# Appendix: Finite loop radius in the image attraction of a prismatic loop

A circular prismatic loop of radius $R$ lies parallel to a free surface at depth $h$, with its Burgers vector, of magnitude $b$, along the surface normal. In an isotropic half-space with shear modulus $\mu$ and Poisson ratio $\nu$, the leading image energy and force for $h\gg R$ are

$$E_0=-\frac{5\pi\mu b^2R^4}{16(1-\nu)h^3},\qquad F_0=-\frac{15\pi\mu b^2R^4}{16(1-\nu)h^4}.$$

The depth coordinate $z$ is zero at the surface and grows into the solid. The force is $F=-\partial E/\partial h$ at fixed $R$ and $b$, so a negative $F$ pulls the loop to the surface. Tensile stress is positive. The assumption examined here is $h\gg R$; linear isotropic elasticity and a flat, traction-free surface are kept throughout.

## Image energy at any depth

Take first a displacement jump $u_z(h^+)-u_z(h^-)=\beta\cos kx$ across the plane $z=h$, with $k>0$. This is a plane-strain problem. In an infinite solid, the Airy function at distance $s$ from the plane is

$$\phi_\infty=\frac{Q}{k^2}(1+ks)e^{-ks}\cos kx,\qquad \sigma_{zz}=\partial_x^2\phi,\quad \sigma_{xz}=-\partial_x\partial_z\phi .$$

Integrating the normal strain from the plane to infinity gives each face an outward displacement of amplitude $Q(1-\nu)/(\mu k)$. The two faces together supply the jump, hence

$$Q=\frac{\mu k\beta}{2(1-\nu)}.$$

Between surface and loop plane $s=h-z$. The surface tractions of $\phi_\infty$ are cancelled by the image function

$$\phi_{\rm im}=-\frac{Q}{k^2}\left[1+kh+kz(1+2kh)\right]e^{-k(h+z)}\cos kx .$$

It is biharmonic and decays into the solid. On the loop plane it gives

$$\sigma_{zz}^{\rm im}=Q\,(1+2kh+2k^2h^2)\,e^{-2kh}\cos kx .$$

The loop is a superposition of such modes over all directions in the plane. Its jump is $b$ for $r<R$ and zero outside, with the two-dimensional Fourier transform

$$\tilde b(k)=2\pi b\int_0^R rJ_0(kr)\,dr=\frac{2\pi bR}{k}J_1(kR).$$

The work of creating the jump is $-\tfrac12\int b\,\sigma_{zz}\,dA$. The part due to $\phi_\infty$ does not depend on $h$. The image part follows from Parseval's theorem:

$$E=-\frac{\pi\mu b^2R^2}{2(1-\nu)}\int_0^\infty J_1^2(kR)\,(1+2kh+2k^2h^2)\,e^{-2kh}\,dk. \tag{A1}$$

Since $\partial_h[(1+2kh+2k^2h^2)e^{-2kh}]=-4k^3h^2e^{-2kh}$, the force is

$$F=-\frac{2\pi\mu b^2R^2h^2}{1-\nu}\int_0^\infty k^3J_1^2(kR)\,e^{-2kh}\,dk. \tag{A2}$$

Neither expression has used $h\gg R$.

## Where the assumption enters

The factor $e^{-2kh}$ confines the integrals to wave numbers of order $1/h$. If $R\ll h$, then $kR$ is small there, and $J_1^2(kR)$ may be replaced by $k^2R^2/4$. This replacement turns the loop into a point source with the same product of area and Burgers vector.

With $x=2kh$, the integrals needed are

$$M_n=\int_0^\infty x^n\left(1+x+\frac{x^2}{2}\right)e^{-x}dx=\frac{n!\,(n+2)(n+3)}{2}.$$

The point-source replacement uses $M_2=20$. The integral in (A1) becomes $R^2M_2/(32h^3)=5R^2/(8h^3)$, which reproduces $E_0$, and $F_0=-\partial E_0/\partial h$.

The sign of the error follows before any expansion. The ratio of the true integrand to the point-source integrand is $[2J_1(kR)/(kR)]^2$. The quantity in brackets is the average of $e^{i\mathbf k\cdot\mathbf r}$ over the disc, so its magnitude is below one for $k>0$. The point source therefore overestimates both the image energy and the attraction in magnitude, at every finite $R/h$.

## First correction

The next term of the Bessel function gives

$$J_1^2(kR)=\frac{k^2R^2}{4}\left[1-\frac{k^2R^2}{4}+\dots\right].$$

Term-by-term integration is permitted for $R<h$: the series of absolute values sums to $I_1^2(kR)\le e^{2kR}$, whose integral against the kernel of (A1) converges. The relative correction to the energy is

$$-\frac{R^2}{16h^2}\,\frac{M_4}{M_2}=-\frac{1}{16}\cdot\frac{126}{5}\,\frac{R^2}{h^2}=-\frac{63}{40}\,\frac{R^2}{h^2}.$$

Differentiating the corrected energy with respect to $h$ gives the force:

$$E=E_0\left[1-\frac{63}{40}\frac{R^2}{h^2}+O\!\left(\frac{R^4}{h^4}\right)\right],\qquad
F=F_0\left[1-\frac{21}{8}\frac{R^2}{h^2}+O\!\left(\frac{R^4}{h^4}\right)\right]. \tag{A3}$$

The force has the larger coefficient because the correction to the energy varies as $h^{-5}$, against $h^{-3}$ for the leading term. Differentiation multiplies the relative correction by $5/3$.

The two factors $J_1$ in (A1) have separate meanings. One describes the extended loop as the source of the image field; the other averages that field over the loop area. Each contributes $-k^2R^2/8$ to the bracket, hence half of the energy correction. A calculation that uses the finite loop as source but takes the image stress at its centre for the whole area would recover only $-\tfrac{63}{80}R^2/h^2$.

## Size for a loop in a (111) wafer

Consider a loop 80 nm below the surface of a (111) GaAs wafer, lying in the (111) plane parallel to that surface. The wafer is represented by the isotropic half-space above. The relative corrections depend on $R/h$ alone, so they need no values of $\mu$, $\nu$ or $b$.

For a given radius of 20 nm, $R/h$ is 0.250. The first correction lowers the magnitude of the image energy by 9.84 % and that of the force by 16.4 %. Numerical integration of (A1) and (A2) gives total reductions of 9.08 % and 14.7 %. The table shows the force for three given radii at the same depth.

| $R$ (nm) | $R/h$ | Reduction of force, first correction (%) | Reduction of force, from (A2) (%) |
|---:|---:|---:|---:|
| 10 | 0.125 | 4.10 | 3.98 |
| 20 | 0.250 | 16.4 | 14.7 |
| 30 | 0.375 | 36.9 | 29.0 |

In all three rows the first correction exceeds the total reduction, so the truncated series (A3) gives too weak an attraction while $F_0$ gives too strong a one. The two values bracket the force from (A2).

How quickly do the point-source force and its first correction depart from the full result as the loop grows relative to its depth? The figure shows $F/F_0$ against $R/h$ for all three; the curves hold for any fixed $\mu$, $\nu$, $b$ and $h$. The force from (A2) stays between the two approximations, and its distance from each widens as $R/h$ increases.

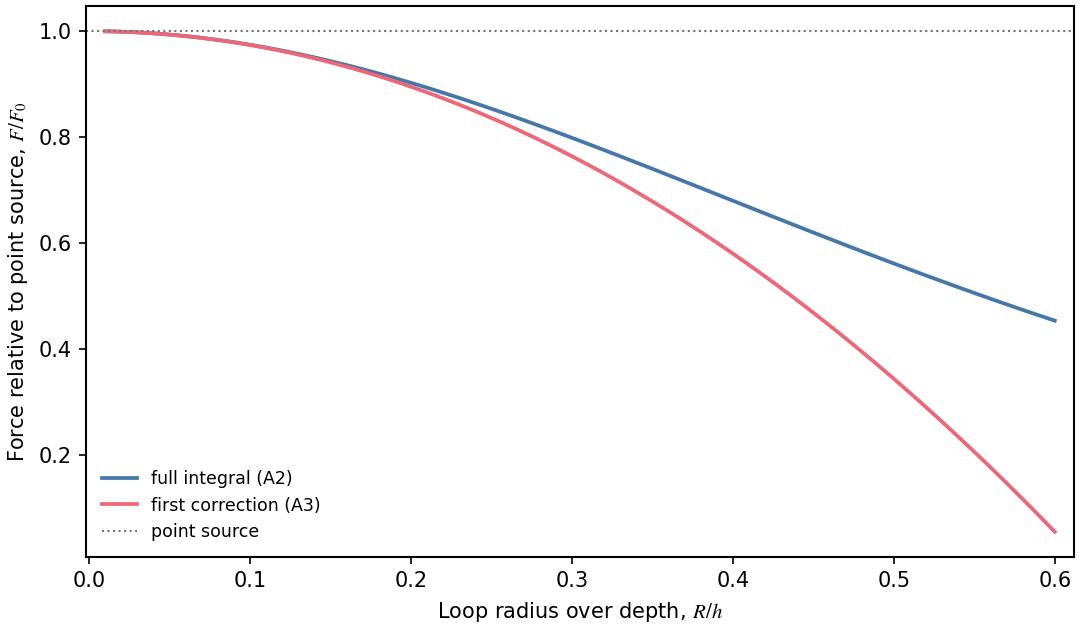

An energy scale requires elastic parameters. With an assumed shear modulus of 40 GPa, an assumed Poisson ratio of 0.25 and an assumed Burgers vector of 0.3 nm, the loop of radius 20 nm has the following values:

- The point-source formula gives $|E_0|$ = 9.19 eV and $|F_0|$ = 0.345 eV/nm.
- The first correction changes these magnitudes to 8.29 eV and 0.288 eV/nm.
- The integrals (A1) and (A2) give 8.36 eV and 0.294 eV/nm.

These energies and forces belong to the model with the assumed parameters, not to GaAs.

Equation (A3) also turns $h\gg R$ into a quantitative condition. If the first correction to the force is to stay below a fraction $\delta$, the radius must satisfy

$$R<h\sqrt{\frac{8\delta}{21}} .$$

For $\delta$ = 5 % at a depth of 80 nm, the limiting radius is 11.0 nm. Because the limit is proportional to $h$, a loop of fixed radius that meets the condition at one depth ceases to meet it once it has come close enough to the surface.